## How does the kink-pair barrier scale with stress, and where does the square-root law end?

I am modelling a screw dislocation gliding in a Ge crystal at 600 °C. Two kinks of height $a$ and self-energy $F_k$ attract with energy $-C/x$ while the stress $\tau$ pulls them apart. I find a barrier that falls as $\sqrt\tau$, with infinite slope at zero stress. Does the formation rate inherit that square root? What are the small and large limits of stress, temperature and kink width, and where are the crossovers?

---

## Answer

The square root governs the rate between a thermal stress $\tau_T$ and a stress $\tau_w$ set by the kink width, provided the barrier stays large against $k_BT$. Well below $\tau_T$ the rate is linear in stress. For kinks modelled as rigid straight ramps of width $w\gg C/F_k$, the barrier is linear in stress from well above $\tau_w$ until it vanishes.

### Premises and the saddle

Take an infinitely long screw line with Burgers vector $b$ in an isotropic medium of shear modulus $\mu$ and Poisson ratio $\nu$. A uniform resolved shear stress $\tau>0$ pushes it toward the next Peierls valley, a distance $a$ away. Energies are measured from the straight line, and $F_k$, $\mu$ and $\nu$ are independent of stress and temperature.

A line at angle $\varphi$ to its Burgers vector has the prelogarithmic energy per length

$$E(\varphi)=\frac{\mu b^2}{4\pi}\left(\cos^2\varphi+\frac{\sin^2\varphi}{1-\nu}\right).$$

To second order in the slope of the line, linear elasticity gives two elements with rises $dy$ and $dy'$, a distance $\rho$ apart, the interaction energy $\Gamma\,dy\,dy'/2\rho$. Here $\Gamma=E(0)+E''(0)$ is the line-tension coefficient. Opposite kinks have rises $\pm a$, so at a separation $x$ much larger than their width they interact as points, with energy $-C/x$ and

$$C=\frac{\Gamma a^2}{2}=\frac{\mu b^2a^2}{8\pi}\,\frac{1+\nu}{1-\nu}.$$

The pair sweeps an area $ax$, so the stress does work $fx$ with $f=\tau ba$. The enthalpy is

$$H(x)=2F_k-\frac Cx-fx .$$

Setting $H'=C/x^2-f=0$ gives a maximum along $x$:

$$\boxed{x^*=\sqrt{\frac{C}{\tau ba}},\qquad H^*=2F_k-2\sqrt{C\tau ba}}$$

Attraction and work each supply half of the lowering, which scales as $(\mu\tau)^{1/2}(ab)^{3/2}$. Its Poisson factor $\sqrt{(1+\nu)/(1-\nu)}$ runs from $1+\nu$ at small $\nu$ to $\sqrt3$ at $\nu=1/2$. The activation volume is $-dH^*/d\tau=bax^*$, so your infinite slope is the divergence of $x^*$ as $\tau\to0$.

### Dimensional analysis

Add the temperature and a kink width $w$. The five quantities $F_k$, $C$, $f$, $k_BT$ and $w$ are built from two dimensions, energy and length, which leaves three groups:

$$s=\frac{\tau}{\tau_0},\qquad \theta=\frac{k_BT}{F_k},\qquad r=\frac w\ell,$$

with the scales

$$\ell=\frac{C}{F_k},\qquad \tau_0=\frac{F_k^2}{Cba}.$$

For point kinks, $x^*=\ell/\sqrt s$ and $H^*=2F_k(1-\sqrt s)$. The barrier tends to $2F_k$ at small $s$ and is positive for $s<1$. Near $s=1$ it vanishes as $F_k(1-s)\,[1+(1-s)/4+\dots]$.

Two combinations of the groups contain no $F_k$:

$$z=\frac{2\sqrt s}{\theta}=\sqrt{\frac{\tau}{\tau_T}},\qquad \tau_T=\frac{(k_BT)^2}{4Cba},$$

$$q=sr^2=\frac{\tau}{\tau_w},\qquad \tau_w=\frac{C}{baw^2}.$$

Thus $z$ is the barrier lowering in units of $k_BT$, and $q=(w/x^*)^2$.

### Temperature: small and large z

The thermal width of the barrier top is $\sqrt{k_BT/|H''(x^*)|}=x^*/\sqrt z$. At $z=1$ it equals $x^*$, so the rate must be found from the whole curve $H(x)$.

Assume independent pairs of point kinks, $H^*\gg k_BT$, and a separation that diffuses with a constant coefficient $D$. If $p(x)$ counts pairs per unit line length and unit separation, the steady formation rate per length is the flux

$$J=-D\,e^{-H/k_BT}\frac{d}{dx}\left(p\,e^{H/k_BT}\right).$$

Let $p\,e^{H/k_BT}$ tend to a stress-independent constant $p_0$ as $x\to0$ (small pairs are in equilibrium with the line) and to zero as $x\to\infty$ (separated pairs are removed). Integration gives $J=Dp_0/\int_0^\infty e^{H/k_BT}dx$. The substitution $x=x^*e^t$ turns the integral into $2x^*K_1(z)\,e^{2F_k/k_BT}$, where $K_n$ denotes a modified Bessel function. Since $2x^*=zk_BT/f$,

$$J=\frac{Dp_0f}{k_BT}\,e^{-2F_k/k_BT}\,g(z),\qquad g(z)=\frac{1}{zK_1(z)}.$$

Define the stress exponent $m=\partial\ln J/\partial\ln\tau$. Define the apparent activation energy $Q$ as minus the slope of $\ln(Jk_BT/Dp_0)$ against $1/k_BT$ at fixed stress. The identity $(zK_1)'=-zK_0$ gives

$$m=1+\frac{zK_0}{2K_1},\qquad Q=2F_k-k_BT\,\frac{zK_0}{K_1}.$$

The series of $K_0$ and $K_1$ give the limits below, with $\Lambda=\ln(2/z)-\gamma$ and $\gamma$ Euler's constant.

| | $z\ll1$ | $z\gg1$ |
|---|---|---|
| $g$ | $1+\tfrac12z^2(\Lambda+\tfrac12)$ | $\sqrt{2/\pi z}\;e^z\,(1-3/8z)$ |
| $m$ | $1+\tfrac12z^2\Lambda$ | $z/2+3/4$ |
| $Q$ | $2F_k-z^2\Lambda\,k_BT$ | $H^*+k_BT/2$ |

At low stress or high temperature, $J$ is linear in $\tau$ with a relative correction of order $\tau\ln\tau$. **No $\sqrt\tau$ term survives in that limit.** At high stress or low temperature, $J\propto\tau^{3/4}e^{-H^*/k_BT}$, and the square root stands in the exponent. At the crossover $\tau=\tau_T$, $g$ is 1.66 and $m$ is 1.35.

### Kink width: small and large q

Model each kink as a rigid straight ramp of length $w\gg a$, with centres a distance $x>w$ apart. Summing the interaction of their elements gives

$$U(x)=-\frac{C}{w^2}\int_0^w\!\!\int_0^w\frac{du\,dv}{x+u-v}=-\frac{C}{w^2}\left[x\ln\left(1-\frac{w^2}{x^2}\right)+w\ln\frac{x+w}{x-w}\right].$$

The attractive force $U'=-(C/w^2)\ln(1-w^2/x^2)$ falls monotonically from infinity to zero, so $U'=f$ has one root, $x_w$. There the first term of $U$ cancels the work term $-fx$, leaving

$$x_w=\frac{w}{\sqrt{1-e^{-q}}},\qquad H_w^*=2F_k-\frac{2C}{w}\,\operatorname{arcosh}e^{q/2}.$$

For $q\ll1$ the point-kink result returns, with corrections:

$$x_w\simeq x^*\left(1+\frac q4\right),\qquad H_w^*\simeq2F_k-2\sqrt{Cf}\left(1+\frac{q}{12}\right).$$

For $q\gg1$ the ramps approach contact:

$$x_w\simeq w\left(1+\tfrac12e^{-q}\right),\qquad H_w^*\simeq2F_k-\frac{2C}{w}\ln2-\tau baw+\frac{C}{2w}e^{-q}.$$

The activation volume then saturates at $baw$, and the barrier falls linearly with stress.

### Self-energy: small and large r

The ramp barrier vanishes where $\operatorname{arcosh}e^{q/2}=r$, that is, at

$$\tau_c=\tau_0\,\frac{2\ln\cosh r}{r^2}.$$

For $r\ll1$, $\tau_c\simeq\tau_0(1-r^2/6)$, and the barrier is gone before the stress reaches $\tau_w$. For $r\gg1$, $\tau_c\simeq(2F_k/baw)(1-\ln 2/r)$, and the linear regime occupies $\tau_w\ll\tau<\tau_c$. The crossover is $r=1$, where $\tau_w=\tau_0$.

### Numbers for Ge at 600 °C

The compiled elastic constants of Ge (Råsander 2015, temperature not stated) are $c_{11}$ = 129 GPa, $c_{12}$ = 48 GPa and $c_{44}$ = 67 GPa. I assume they hold at 873 K and take the Voigt average:

$$\mu=\frac{c_{11}-c_{12}+3c_{44}}{5},\qquad B=\frac{c_{11}+2c_{12}}{3},\qquad \nu=\frac{3B-2\mu}{2(3B+\mu)}.$$

This gives $\mu$ = 56.4 GPa and $\nu$ = 0.199.

The remaining parameters are assumed: $b$ = 0.4 nm, $a$ = 0.35 nm, $F_k$ = 0.5 eV and $w$ = 2 nm. The results therefore belong to a model line in a medium with the stiffness of Ge.

They give $C$ = 0.411 eV nm, $\ell$ = 0.822 nm, $\theta$ = 0.150 and $r$ = 2.43. In ascending order, the characteristic stresses are:

- thermal crossover, $\tau_T$ = 3.94 MPa;
- width crossover, $\tau_w$ = 118 MPa;
- vanishing ramp barrier, $\tau_c$ = 411 MPa;
- vanishing point-kink barrier, $\tau_0$ = 696 MPa.

In the table, $H_w^*$ refers to ramps and the other results to point kinks.

| $\tau$ (MPa) | $x^*$ (nm) | $H^*$ (eV) | $H_w^*$ (eV) | $z$ | $g$ | $m$ |
|---|---|---|---|---|---|---|
| 0.1 | 68.6 | 0.988 | 0.988 | 0.159 | 1.03 | 1.03 |
| 1 | 21.7 | 0.962 | 0.962 | 0.504 | 1.21 | 1.14 |
| 10 | 6.86 | 0.880 | 0.879 | 1.59 | 2.58 | 1.62 |
| 100 | 2.17 | 0.621 | 0.594 | 5.04 | 51.2 | 3.30 |

Every barrier listed exceeds $7k_BT$. At 10 MPa the Boltzmann factor of the lowering, $e^z$, is 4.92, which is larger than the enhancement $g$ = 2.58 over the linear rate law. At 100 MPa the finite width removes a further 27.3 meV from the barrier, against 26.9 meV from the $q/12$ term.

The two crossovers are separated by the factor

$$\frac{\tau_w}{\tau_T}=\left(\frac{2C}{wk_BT}\right)^2,$$

so a square-root window in the rate requires $w\ll2C/k_BT$. In this model $2C/k_BT$ is 10.9 nm, and the crossovers lie a factor of 29.9 apart in stress.

The stress $\tau$ runs through both crossovers in the figure, which compares the barrier lowering for point kinks and for ramps of width $w$ = 2 nm with $k_BT\ln g$, the gain of the point-kink rate over the linear law expressed as an energy, at 600 °C. The square-root law is the straight line on these logarithmic axes; the ramps follow it at low stress and rise above it near and beyond $\tau_w$. The curve $k_BT\ln g$ approaches that line only slowly from below for $\tau>\tau_T$ and falls away from it for $\tau<\tau_T$, where the rate loses the square root.

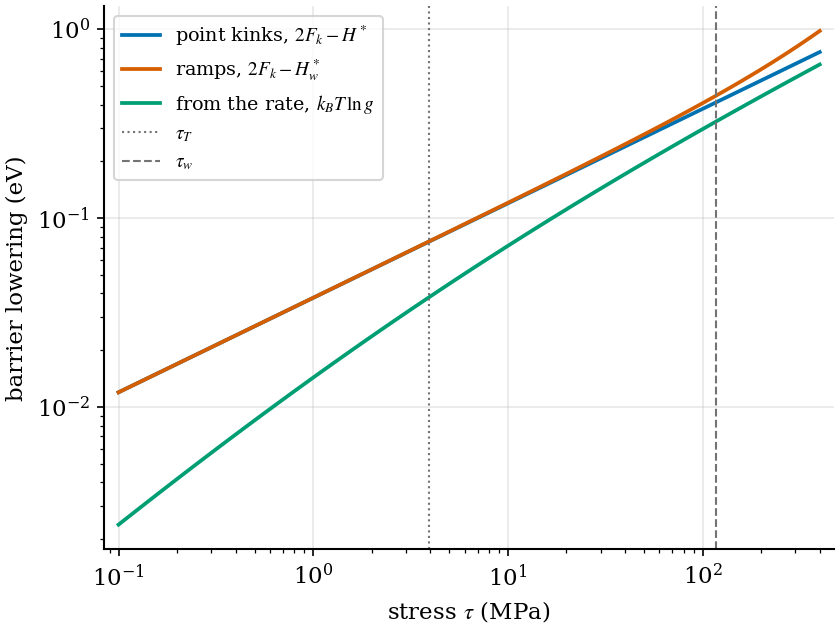

